## Model

An amorphous germanium film on glass crystallises behind a thin planar front moving at steady speed $v$ towards $+x$. Premises:

- The temperature $T$ is uniform through the film thickness. The diffusivity $D$ and heat capacity are constant and equal in both phases.
- The glass takes up heat at the rate $b(T-T_0)$, in kelvin per second. $T_0$ is the temperature far from the front.
- Without loss, the latent heat warms the film to $T_{ad}=T_0+Q$ and the speed is $v_{ad}$.
- The front temperature $T_f$ sets the speed: $\ln(v/v_{ad})=\beta(T_f-T_{ad})$, with constant $\beta=d\ln v/dT>0$.

Define $u=v/v_{ad}$, $Z=\beta Q$ and $\Lambda=4ZbD/v_{ad}^2$. Extinction means that no steady front exists at any larger $b$.

With $\xi=x-vt$ and $\theta=T-T_0$, outside the front

$$D\theta''+v\theta'-b\theta=0,\qquad \theta\propto e^{k_\pm\xi},\qquad k_\pm=\frac{-v\pm\sqrt{v^2+4bD}}{2D}.$$

$k_-$ holds ahead of the front, $k_+$ behind it. The latent heat fixes the jump in slope, $D(k_+-k_-)\theta_f=vQ$, so

$$\theta_f=\frac{Q}{\sqrt{1+4bD/v^2}}\approx Q\left(1-\frac{2bD}{v^2}\right)\quad\text{for } 4bD/v^2\ll1.$$

The speed law then gives

$$\ln u=-\frac{\Lambda}{2u^2}.\tag{1}$$

## Wrong attempt

*This attempt is wrong.*

1. For small $\Lambda$, (1) gives $u\approx1-\Lambda/2$.
2. The front slows continuously and dies when $u=0$.
3. Hence $\Lambda=2$ at extinction, and $b_{wrong}=v_{ad}^2/(2ZD)$.

## Symptom

Rewrite (1) as

$$u^2\ln(1/u^2)=\Lambda.\tag{2}$$

As $u\to0$ the left side tends to 0, not to 2. The claimed end point does not satisfy the equation it came from.

## Faulty line

Line 2. It assumes that extinction means zero speed, and so carries the small-$\Lambda$ line down to $u=0$. Extinction has to be found from the existence of roots of (2).

## Mended derivation

Put $w=u^2$ and $f(w)=w\ln(1/w)$. Then

$$f'(w)=-\ln w-1,\qquad f''(w)=-1/w<0.$$

The maximum lies at $w=1/e$ and equals $1/e$.

- $0<\Lambda<1/e$: two roots. The faster one starts from $u=1$ at $\Lambda=0$ and falls as $b$ rises.
- $\Lambda=1/e$: the roots merge at $u=e^{-1/2}$.
- $\Lambda>1/e$: no root, hence no steady front.

$$\boxed{u_c=e^{-1/2},\qquad b_c=\frac{v_{ad}^2}{4e\,ZD}}$$

The steady speed ends at a finite value. At this point $4bD/v^2=1/Z$, so the weak-loss premise requires $Z\gg1$. The front is then cooler than $T_{ad}$ by $Q/(2Z)=1/(2\beta)$.

Followed from $u=1$ towards lower speed, the curve of steady fronts peaks at $\Lambda=1/e$ and falls back towards zero, while the wrong line climbs on towards $\Lambda=2$. The plot shows the loss parameter $\Lambda$ against the relative speed $u$, from (2) and from the small-$\Lambda$ line. Each positive level below the peak meets the curve twice, and the faster root is the branch that starts at $u=1$.

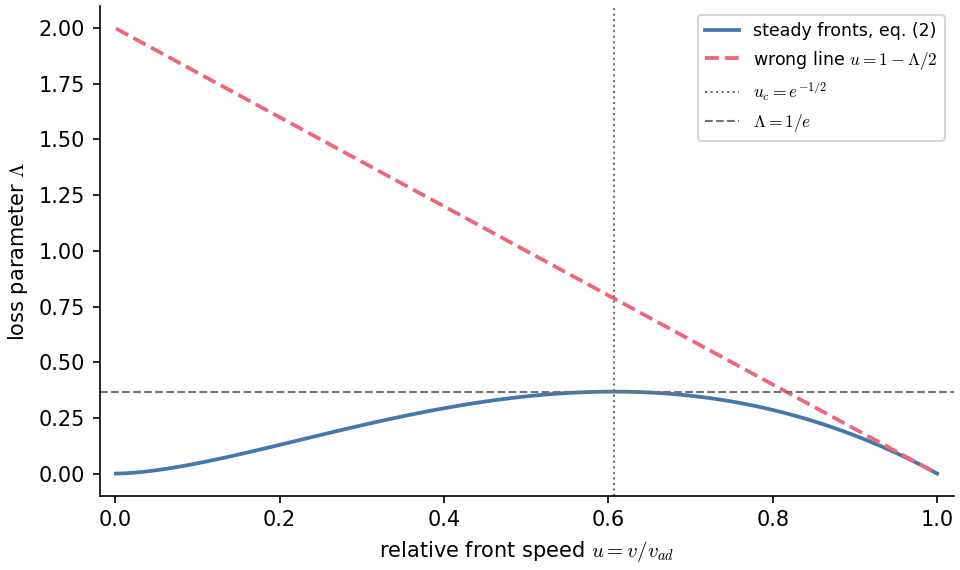

## Size of the error

Assumed parameters for the model film: $v_{ad}=$ 1 m/s, $D=$ 0.01 cm²/s, $Q=$ 400 K, $\beta=$ 0.025 K⁻¹. These give $Z=$ 10.

| | wrong | mended |
|---|---|---|
| loss rate at extinction (s⁻¹) | 50000 | 9200 |
| speed at extinction (m/s) | 0 | 0.607 |

The wrong threshold is too high by the factor $2e=$ 5.44. At $b=$ 3 × 10⁴ s⁻¹ the wrong line promises a front at 0.400 m/s, where (2) has no solution. The mended front is lost when it is 20 K cooler than $T_{ad}$.